\section*{Finite-time clean-off of ligands that block dissociation sites}

\subsection*{Statement}

A nickel surface carries amidinate fragments $L$, each of which blocks one adsorption site. Molecular hydrogen dissociates on two free sites. Each hydrogen atom then removes one fragment as volatile $HL$, which frees both the site of the fragment and the site of the atom. Let $v_0$ be the free fraction of sites at time $t=0$, with $0<v_0<1$, and let $kv^2$ be the number of dissociation events per surface site and unit time at free fraction $v$. If $k$ is constant and the atoms react promptly, the free fraction is
\begin{equation}
V(t)=\frac{v_0}{1-2kv_0t},\qquad 0\le t\le t_c ,
\label{eq:V}
\end{equation}
and the last fragments leave at the finite time
\begin{equation}
t_c=\frac{1-v_0}{2kv_0}.
\label{eq:tc}
\end{equation}
For a gas of pressure $p$ and temperature $T$, with molecular mass $m$, site density $N$ and dissociation probability $s$ on a free pair of sites,
\begin{equation}
k=\frac{s\,p}{N\sqrt{2\pi m k_BT}} .
\label{eq:k}
\end{equation}

\subsection*{Premises and conventions}

All coverages are fractions of the total number of adsorption sites. The free fraction is $v$, the fraction covered by hydrogen atoms is $h$, and the fraction blocked by ligand fragments is $\ell$. The premises are as follows.

\begin{enumerate}
\item Every site is free, holds one hydrogen atom, or holds one fragment, so $v+h+\ell=1$. At $t=0$ there are no hydrogen atoms: $h=0$, $v=v_0$, $\ell=1-v_0$.
\item The number of sites is large enough for the fractions to be treated as continuous, and their occupations are uncorrelated. The two sites required by an arriving molecule are therefore both free with probability $v^2$.
\item A molecule that meets a free pair dissociates with the constant probability $s$. A molecule that meets any other pair returns to the gas.
\item A hydrogen atom and a fragment react at the rate $rh\ell$ per surface site, where $r$ is a rate constant. The product $HL$ leaves and does not return.
\item Hydrogen atoms do not recombine, and fragments leave by no other path.
\item The gas is ideal, has a Maxwell velocity distribution, and reaches all sites with the same flux.
\end{enumerate}

Prompt removal means the limit $r\to\infty$ at fixed $k$ and $v_0$. The constant $k$ counts dissociation events. It does not count atoms, and it refers to all surface sites, whether free or blocked.

\subsection*{Proof}

\paragraph{Step 1: the rate constant.} Let $u$ be the velocity component towards the surface. The gas has number density $p/(k_BT)$, and its flux on the surface is
\begin{equation}
J=\frac{p}{k_BT}\int_0^\infty u\,\sqrt{\frac{m}{2\pi k_BT}}\;
e^{-mu^2/(2k_BT)}\,du .
\label{eq:fluxint}
\end{equation}
The integral of $u\,e^{-mu^2/(2k_BT)}$ equals $k_BT/m$. Hence
\begin{equation}
J=\frac{p}{\sqrt{2\pi mk_BT}} .
\label{eq:flux}
\end{equation}
By premises 2 and 3, $sJv^2$ dissociation events occur per unit area and time. Division by $N$ gives $kv^2$ events per site and time, with $k=sJ/N$. This is \eqref{eq:k}.

\paragraph{Step 2: the site balance.} The two reactions are
\begin{align}
H_2+2\,{*}&\longrightarrow 2\,H{*},\\
H{*}+L{*}&\longrightarrow HL+2\,{*},
\end{align}
where $*$ is a free site. The first consumes two free sites and makes two adsorbed atoms. The second consumes one atom and one fragment and returns two free sites. Their rates per site are $kv^2$ and $rh\ell$, so
\begin{align}
\frac{dv}{dt}&=-2kv^2+2rh\ell,\label{eq:v}\\
\frac{dh}{dt}&=2kv^2-rh\ell,\label{eq:h}\\
\frac{d\ell}{dt}&=-rh\ell.\label{eq:l}
\end{align}
The right-hand sides add to zero, in agreement with premise 1. The fractions stay non-negative: each loss term vanishes when the fraction that it depletes is zero.

\paragraph{Step 3: a variable free of $r$.} Define
\begin{equation}
w=v+2h .
\label{eq:w}
\end{equation}
Adding twice \eqref{eq:h} to \eqref{eq:v} cancels the removal terms:
\begin{equation}
\frac{dw}{dt}=2kv^2 .
\label{eq:dw}
\end{equation}
This equation holds for every $r$. Premise 1 also gives
\begin{equation}
\ell=1-v-h=1-w+h .
\label{eq:lw}
\end{equation}
While enough fragments remain, $w$ is the free fraction that would result if every adsorbed atom completed its reaction.

In the prompt limit $h$ vanishes as long as fragments remain, a claim proved in Step 5. Then $w=v$, and \eqref{eq:dw} becomes
\begin{equation}
\frac{dV}{dt}=2k\cdot V^2,\qquad V(0)=v_0 .
\label{eq:ode}
\end{equation}
The factor 2 is the net gain per molecule: dissociation takes two free sites, and the two subsequent removals return four.

\paragraph{Step 4: integration.} Since $v_0>0$ and the right-hand side of \eqref{eq:ode} is non-negative, $V$ stays positive and division by $V^2$ is allowed:
\begin{equation}
2kt=\int_{v_0}^{V}\frac{dx}{x^2}=\frac1{v_0}-\frac1V .
\label{eq:int}
\end{equation}
Solving for $V$ gives \eqref{eq:V}. With $h=0$ the fragments cover $\ell=1-V$, which vanishes at $V=1$. Setting $V=1$ in \eqref{eq:int} gives $2kt_c=1/v_0-1$, which is \eqref{eq:tc}.

The denominator of \eqref{eq:V} would vanish at $1/(2kv_0)$. This time exceeds $t_c$ by $1/(2k)$, so $V$ is finite throughout the interval of validity.

\paragraph{Step 5: the prompt limit.} It remains to prove that the solution at finite $r$ approaches $V$. Because $h\ge0$, we have $0\le v\le w$, and \eqref{eq:dw} gives $dw/dt\le2kw^2$. Since $w(0)=v_0$, comparison with \eqref{eq:ode} yields
\begin{equation}
v\le w\le V,\qquad \ell\ge1-w\ge1-V
\label{eq:compare}
\end{equation}
for $0\le t\le t_c$. Thus no finite $r$ can remove the fragments before $t_c$.

Choose a time $t_1<t_c$ and write $V_1=V(t_1)<1$. Since $V$ increases, \eqref{eq:compare} gives $v\le V_1$ and $\ell\ge1-V_1$ up to $t_1$. Equation \eqref{eq:h} then implies
\begin{equation}
\frac{dh}{dt}\le2k\cdot V_1^2-r(1-V_1)h .
\end{equation}
The solution of the corresponding equality that starts from zero is
\begin{equation}
\eta\left[1-e^{-r(1-V_1)t}\right],\qquad
\eta=\frac{2k\cdot V_1^2}{r(1-V_1)} .
\label{eq:eta}
\end{equation}
Hence $h\le\eta$ up to $t_1$, and $\eta\to0$ as $r\to\infty$.

Let $e=V-w\ge0$. Then $V-v=e+2h$, and subtraction of \eqref{eq:dw} from \eqref{eq:ode} gives
\begin{equation}
\frac{de}{dt}=2k(V+v)(V-v)\le4k\cdot V(e+2\eta),
\label{eq:error}
\end{equation}
where $v\le V$ and $h\le\eta$ were used. The function $g=e+2\eta$ satisfies $dg/dt\le4k\cdot Vg$ and starts at $2\eta$. By \eqref{eq:ode}, $V^2$ satisfies the equality
\begin{equation}
\frac{d(V^2)}{dt}=4k\cdot V\cdot V^2 .
\end{equation}
The ratio $g/V^2$ therefore cannot increase, and at every time up to $t_1$
\begin{equation}
0\le V-v\le2\eta\left(\frac{V}{v_0}\right)^2 .
\label{eq:bound}
\end{equation}
The right-hand side vanishes as $r\to\infty$. This proves \eqref{eq:V} for every $t<t_c$.

The ligand coverage obeys $\ell-(1-V)=e+h\le g$, so it has the same upper bound on its deviation and tends to $1-V$. To reach the endpoint, take any $\varepsilon>0$ and choose $t_1<t_c$ such that $1-V(t_1)<\varepsilon/2$. For sufficiently large $r$, $\ell(t_1)<\varepsilon$. Equation \eqref{eq:l} shows that $\ell$ does not increase, so $\ell(t_c)<\varepsilon$ as well. Thus $\ell(t_c)\to0$, which completes the proof.

For finite $r$, integration of \eqref{eq:l} gives
\begin{equation}
\ell(t)=(1-v_0)\exp\left[-r\int_0^t h(t')\,dt'\right].
\label{eq:tail}
\end{equation}
This is positive at every finite time. Complete removal at $t_c$ is therefore a property of the prompt limit, while \eqref{eq:bound} controls the approach to it before $t_c$.

\subsection*{Consequences}

\paragraph{A straight-line form.} Equation \eqref{eq:int} can be written as
\begin{equation}
\frac1{V(t)}=\frac1{v_0}-2kt .
\label{eq:line}
\end{equation}
The reciprocal free fraction falls linearly with time. Its intercept gives $v_0$ and its slope gives $-2k$.

\paragraph{Slow start and abrupt end.} The initial removal rate is $2kv_0^2$, whereas the rate just before $t_c$ is $2k$. The ligand coverage thus meets zero with a finite slope. Half of the initial fragments have left when $V=(1+v_0)/2$. Insertion into \eqref{eq:int} gives the half-removal time
\begin{equation}
t_{1/2}=\frac{1}{2k}\left(\frac1{v_0}-\frac2{1+v_0}\right)
=\frac{1-v_0}{2kv_0(1+v_0)}=\frac{t_c}{1+v_0}.
\label{eq:half}
\end{equation}
The second half of the fragments takes the fraction $v_0/(1+v_0)$ of the clean-off time. As $v_0\to0$, this fraction tends to zero and $t_c$ diverges. A surface with $v_0=0$ remains blocked, because the dissociation rate is then zero.

Three initial free fractions $v_0$ are compared in the figure, which shows the remaining share of the initial fragments, $\ell/(1-v_0)$, against $t/t_c$ in the prompt limit at constant $k$. The smaller $v_0$ is, the longer most fragments stay and the steeper is their final loss on this scaled time axis. Each curve crosses the line of half removal at $t/t_c=1/(1+v_0)$, in agreement with \eqref{eq:half}.

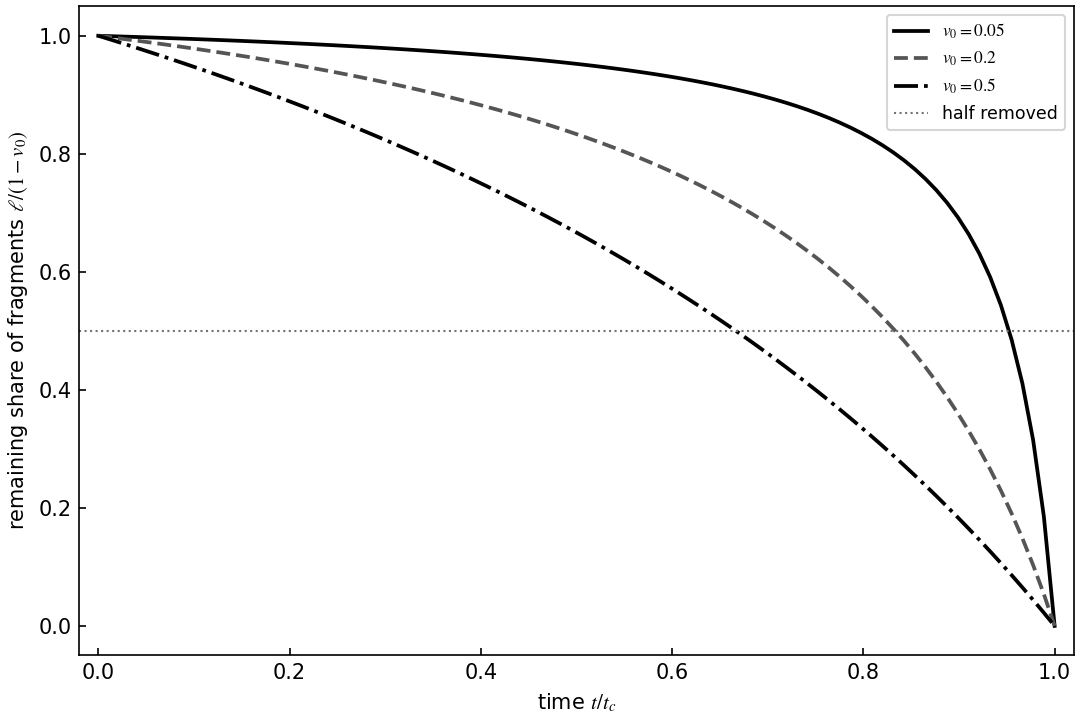

\paragraph{Variable pressure.} Let the pressure vary while $T$ and $s$ remain constant, and take the prompt equation $dV/dt=2k(t)V^2$. Separation gives
\begin{equation}
\frac1{v_0}-\frac1V=2\int_0^t k(t')\,dt' .
\end{equation}
Clean-off requires the exposure
\begin{equation}
X_c=\int_0^{t_c}p\,dt=
\frac{N\sqrt{2\pi mk_BT}}{s}\,\frac{1-v_0}{2v_0}.
\label{eq:exposure}
\end{equation}
Within these premises, the pulse shape determines when this exposure is reached, but does not change its value.

\paragraph{Use of hydrogen.} One molecule removes two fragments. The molecules consumed per unit area up to $t_c$ number $N(1-v_0)/2$. At constant pressure the number that strike the same area is
\begin{equation}
Jt_c=\frac{N(1-v_0)}{2sv_0}.
\label{eq:impinge}
\end{equation}
The ratio of these two numbers is the mean reaction probability $sv_0$. Equivalently, the time average of $V^2$ over clean-off is $v_0$.

\paragraph{Role of the two-site requirement.} Suppose that dissociation occurs at the rate $kv$ instead of $kv^2$, with the same net gain of two free sites per molecule. Then $dV/dt=2k\cdot V$, and clean-off takes
\begin{equation}
t_c^{(1)}=\frac1{2k}\int_{v_0}^1\frac{dx}{x}
=\frac{\ln(1/v_0)}{2k}.
\label{eq:one}
\end{equation}
This time is also finite. The two-site law changes its dependence on the initial free fraction from $\ln(1/v_0)$ to $1/v_0-1$.

\paragraph{After clean-off.} Once $\ell=0$, dissociation continues but no removal can follow. In the prompt model $h=1-v$, and the free fraction obeys $dv/dt=-2kv^2$ from the value 1. At constant pressure,
\begin{equation}
v(t)=\frac1{1+2k(t-t_c)},\qquad t\ge t_c .
\label{eq:after}
\end{equation}
The free fraction thus has its maximum at $t_c$, after which hydrogen atoms fill the surface.

\subsection*{Numerical illustration: hydrogen on a model nickel surface}

Consider a model nickel surface covered by single-site amidinate fragments. The hydrogen pressure is 1 Pa, the gas and surface temperature is 500 K, and the molecular mass is 2.016 amu. The assumed model parameters are a site density of 1.5 × 10¹⁵ cm$^{-2}$, a dissociation probability $s$ of 0.01 on a free pair, and an initial free fraction $v_0$ of 0.05. The results below belong to this model.

Equation \eqref{eq:flux} gives a flux of 8.30 × 10¹⁸ cm$^{-2}$ s$^{-1}$. Division by the site density and multiplication by $s$ give
\begin{equation}
k=\frac{sJ}{N},
\end{equation}
with the value 55.3 s$^{-1}$. From \eqref{eq:tc}, the clean-off time is
\begin{equation}
t_c=\frac{1-v_0}{2kv_0},
\end{equation}
which equals 172 ms. The corresponding exposure is 0.172 Pa s.

Half of the fragments have left after 164 ms, and the other half leave in the remaining 8.18 ms. The mean reaction probability of the arriving molecules is 5.00 × 10⁻⁴. With the one-site rate law and the same $k$, \eqref{eq:one} would give a clean-off time of 27.1 ms.

To test promptness, assume a removal constant $r$ of 10⁷ s$^{-1}$. Let $t_1$ be the time at which $V_1=1/2$, which is 163 ms by \eqref{eq:int}. Equation \eqref{eq:eta} bounds the hydrogen coverage up to $t_1$ by 5.53 × 10⁻⁶. Equation \eqref{eq:bound} then bounds the difference between $V$ and the finite-$r$ free fraction at $t_1$ by 0.00111. For this model, the prompt solution predicts complete removal of the fragments after 172 ms.